\section*{Vortex energy and core radius in a thin disc}

A disc has radius $R$ and thickness $t$, saturation magnetisation $M_s$, exchange stiffness $A$ and uniaxial anisotropy $K_u\ge 0$ with its easy axis along the disc normal $z$. We derive the energy of a magnetic vortex in this disc, the radius $a$ of its core, and the boundary in $R$ and $t$ beyond which the vortex has a lower energy than the uniform in-plane state.

\subsection*{Premises and conventions}

\begin{itemize}
\item SI units are used, and $\mathbf m=\mathbf M/M_s$ is a unit vector that does not vary through the thickness.
\item The exchange energy density is $A|\nabla\mathbf m|^2$ and the anisotropy energy density is $-K_u m_z^2$, which is zero for in-plane magnetisation.
\item The disc is thin: $t\ll a<R$. There is no applied field.
\item We write $K_d=\mu_0M_s^2/2$, $l_{ex}=\sqrt{A/K_d}=\sqrt{2A/(\mu_0M_s^2)}$ and $K=K_d-K_u$, and we require $K>0$.
\end{itemize}

In cylindrical coordinates $(r,\varphi,z)$ the vortex is
\begin{equation}
\mathbf m=\sin\theta(r)\,\hat{\boldsymbol\varphi}+\cos\theta(r)\,\hat{\mathbf z},
\label{eq:m}
\end{equation}
with the trial profile
\begin{equation}
\tan\frac{\theta}{2}=\frac{r}{a}\quad(r\le a),\qquad \theta=\frac{\pi}{2}\quad(a\le r\le R).
\label{eq:profile}
\end{equation}
The profile is continuous at $r=a$. The core radius $a$ is thus the radius at which $\mathbf m$ reaches the plane, and it is the one variational parameter.

\subsection*{Step 1: exchange energy}

The derivative $\partial_r\mathbf m$ has length $|\theta'|$. In $\partial_\varphi\mathbf m$ only the direction $\hat{\boldsymbol\varphi}$ changes, so $r^{-1}\partial_\varphi\mathbf m$ has length $\sin\theta/r$. Hence
\begin{equation}
|\nabla\mathbf m|^2=\theta'^2+\frac{\sin^2\theta}{r^2}.
\end{equation}
Inside the core, \eqref{eq:profile} gives
\begin{equation}
\theta'=\frac{\sin\theta}{r}=\frac{2a}{a^2+r^2},
\end{equation}
so the two terms are equal. Outside it, $\theta'=0$ and $\sin\theta=1$. Integration over the disc gives
\begin{equation}
E_{ex}=2\pi At\left[\int_0^a\frac{8a^2\,r\,dr}{(a^2+r^2)^2}+\int_a^R\frac{dr}{r}\right]
=2\pi At\left[2+\ln\frac{R}{a}\right].
\label{eq:ex}
\end{equation}

\subsection*{Step 2: stray-field and anisotropy energy}

The field \eqref{eq:m} has no radial component, its azimuthal component does not depend on $\varphi$, and its $z$ component does not depend on $z$. It therefore has no volume charge and no rim charge. What remains is the charge $\pm M_s\cos\theta$ on the two faces.

To find the field of these charges, take a Fourier component $M_z\propto\cos kx$. A sheet of charge $\sigma\cos kx$ has the potential $\sigma\cos(kx)\,e^{-k|z|}/(2k)$, with $z$ measured from the sheet. Adding the fields of both faces and averaging over the thickness gives
\begin{equation}
\langle H_z\rangle=-M_z\,\frac{1-e^{-kt}}{kt}\;\longrightarrow\;-M_z\qquad(kt\to0).
\label{eq:local}
\end{equation}
For $t\ll a$ we use this limit at each point of the core. The energy density $-\tfrac12\mu_0M_zH_z$ then becomes $K_d\cos^2\theta$. The anisotropy has the same angular form, and the sum is $K\cos^2\theta$.

In the core $\cos\theta=(a^2-r^2)/(a^2+r^2)$, and outside it $\cos\theta=0$. With $s=r^2/a^2$,
\begin{equation}
E_K=\pi Kta^2\int_0^1\left(\frac{1-s}{1+s}\right)^2ds .
\end{equation}
Since $(1-s)/(1+s)=2/(1+s)-1$, the integrand is $4/(1+s)^2-4/(1+s)+1$, and the integral is $2-4\ln2+1$. Thus
\begin{equation}
E_K=\pi Kta^2\,(3-4\ln2).
\label{eq:K}
\end{equation}

\subsection*{Step 3: core radius}

The sum of \eqref{eq:ex} and \eqref{eq:K} is
\begin{equation}
E(a)=2\pi At\left[\ln\frac{R}{a}+2\right]+\pi Kta^2(3-4\ln2).
\label{eq:E}
\end{equation}
Its derivative vanishes when
\begin{equation}
-\frac{2\pi At}{a}+2\pi Kta(3-4\ln2)=0 .
\end{equation}
The second derivative, $2\pi At/a^2+2\pi Kt(3-4\ln2)$, is positive, so the solution is the minimum:
\begin{equation}
a=\sqrt{\frac{A}{K(3-4\ln2)}}=\frac{l_{ex}}{\sqrt{3-4\ln2}}\,\frac{1}{\sqrt{1-K_u/K_d}} .
\label{eq:a}
\end{equation}
Without anisotropy $a$ is 2.10 $l_{ex}$. Perpendicular anisotropy widens the core by the last factor.

At the minimum \eqref{eq:K} equals $\pi At$, so the vortex energy is
\begin{equation}
E_v=2\pi At\left[\ln\frac{R}{a}+\frac52\right].
\label{eq:Ev}
\end{equation}

\subsection*{Step 4: the uniform in-plane state}

For $\mathbf m=\hat{\mathbf x}$ the exchange and anisotropy energies vanish. The charge sits on the rim, with surface density $M_s\cos\varphi$. Its self-energy is $(\mu_0/8\pi)\iint\sigma\sigma'/|\mathbf r-\mathbf r'|\,dS\,dS'$. Let $\delta$ be the angle between the two rim points. At fixed $\delta$, integrating $\cos\varphi\cos(\varphi+\delta)$ over $\varphi$ gives $\pi\cos\delta$, so
\begin{equation}
E_u=\frac{\mu_0M_s^2R^2}{4}\int_0^\pi\cos\delta\;G\!\left(2R\sin\tfrac{\delta}{2}\right)d\delta,
\qquad
G(\rho)=2\int_0^t\frac{(t-w)\,dw}{\sqrt{\rho^2+w^2}} .
\label{eq:Eu0}
\end{equation}
Here $w$ is the height difference between the two points. We need the leading term for $t\ll R$, and we write $\cos\delta=1-2\sin^2(\delta/2)$.

\emph{Second part.} Since $G\le t^2/\rho$, and $\sin^2(\delta/2)$ cancels the singularity of this bound, $G$ may be replaced by its thin limit $t^2/\rho$. The contribution to the integral is
\begin{equation}
-\frac{t^2}{R}\int_0^\pi\sin\frac{\delta}{2}\,d\delta=-\frac{2t^2}{R}.
\end{equation}

\emph{First part.} Split the range at an angle $\epsilon$ with $t/R\ll\epsilon\ll1$. Above $\epsilon$, $G=t^2/\rho$ gives
\begin{equation}
\frac{t^2}{R}\int_\epsilon^\pi\frac{d\delta}{2\sin(\delta/2)}=-\frac{t^2}{R}\ln\tan\frac{\epsilon}{4}\to\frac{t^2}{R}\ln\frac{4}{\epsilon}.
\end{equation}
Below $\epsilon$, $\rho=R\delta$. Integrating over $\rho$ first gives $\operatorname{arsinh}(R\epsilon/w)\to\ln(2R\epsilon/w)$, and then
\begin{equation}
\frac{2}{R}\int_0^t(t-w)\ln\frac{2R\epsilon}{w}\,dw=\frac{t^2}{R}\left[\ln\frac{2R\epsilon}{t}+\frac32\right].
\end{equation}
In the sum $\epsilon$ cancels. Collecting all three contributions,
\begin{equation}
E_u=\frac12K_dRt^2\left[\ln\frac{8R}{t}-\frac12\right].
\label{eq:Eu}
\end{equation}

\subsection*{Step 5: the vortex boundary}

The vortex has the lower energy of the two states when $E_u>E_v$. Dividing \eqref{eq:Ev} and \eqref{eq:Eu} by $2\pi At$ turns this into
\begin{equation}
\frac{Rt}{4\pi l_{ex}^2}\left[\ln\frac{8R}{t}-\frac12\right]>\ln\frac{R}{a}+\frac52 ,
\label{eq:boundary}
\end{equation}
and equality defines the boundary radius $R_b(t)$.

To see on which side the vortex lies, let $D(R)=E_u-E_v$ at fixed $t$. Wherever $D=0$,
\begin{equation}
R\frac{dD}{dR}=2\pi At\left[\ln\frac{R}{a}+\frac32\right]+\frac12K_dRt^2>0\qquad(R>a).
\end{equation}
$D$ can therefore cross zero only upwards, and so at most once. For $R\to\infty$ it is positive, because $R\ln R$ outgrows $\ln R$. If $D(a)<0$, there is one boundary, with the vortex favoured above it.

Perpendicular anisotropy leaves $E_u$ unchanged. It increases $a$ and so lowers $E_v$ by $2\pi At\ln(a/a_0)$, where $a_0$ is the core radius at $K_u=0$. The boundary moves to smaller $R$.

\subsection*{Numerical illustration: a CoFeB disc}

We take a model CoFeB disc with assumed parameters: $A$ = 15 pJ/m, $M_s$ = 1.2 MA/m, $K_u$ = 700 kJ/m$^3$, $t$ = 2 nm and $R$ = 250 nm.

These give $K_d$ = 905 kJ/m$^3$, so $K$ = 205 kJ/m$^3$ is positive, and $l_{ex}$ = 4.07 nm. Equations \eqref{eq:a}, \eqref{eq:Ev} and \eqref{eq:boundary} then yield the following values, with $K_u=0$ for comparison.

\begin{center}
\begin{tabular}{lcc}
 & $K_u=0$ & with $K_u$ \\
\hline
core radius $a$ (nm) & 8.54 & 17.9 \\
vortex energy $E_v$ (eV) & 6.91 & 6.04 \\
boundary radius $R_b$ (nm) & 94.0 & 78.9 \\
\end{tabular}
\end{center}

The anisotropy widens the core by a factor of 2.10. With $K_u$ present, $t/a$ is 0.111, and the factor in \eqref{eq:local} at $k=1/a$ is 0.946. The uniform state of the same disc has $E_u$ = 18.1 eV by \eqref{eq:Eu}. This is above both vortex energies, in agreement with $R>R_b$: in this model disc the vortex is favoured over the uniform in-plane state.

The boundary radius $R_b$ with $K_u$ = 700 kJ/m$^3$ is compared with that for $K_u=0$ in the plot, as a function of the thickness $t$ and with $A$ and $M_s$ held at the values above. The vortex has the lower energy above each curve, and the uniform in-plane state below it. Both boundaries fall as the disc gets thicker, and the one with anisotropy lies at the smaller radius throughout.

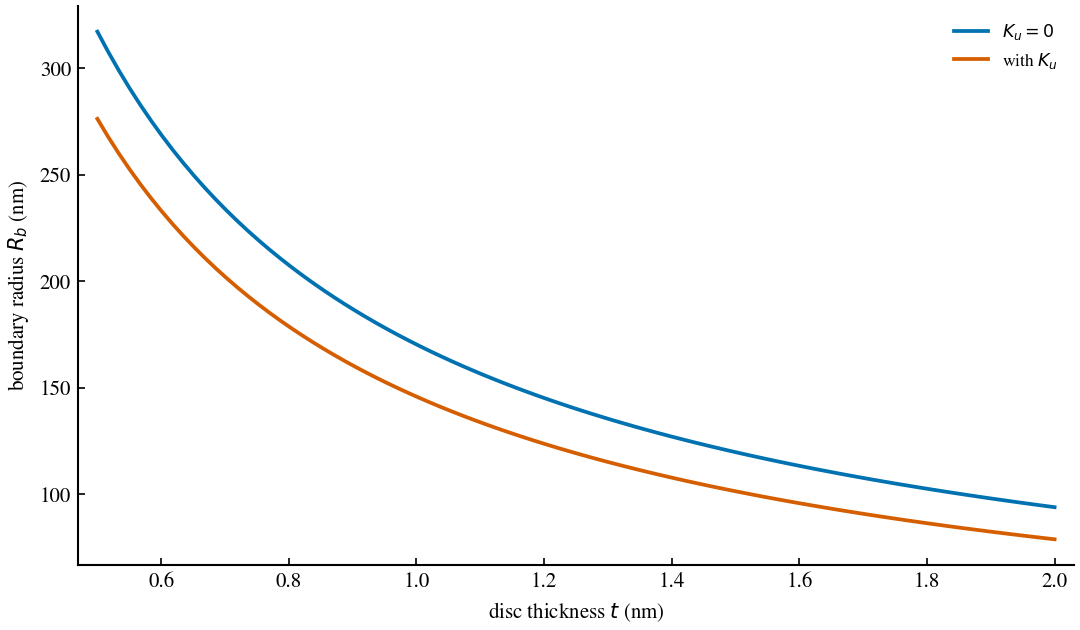

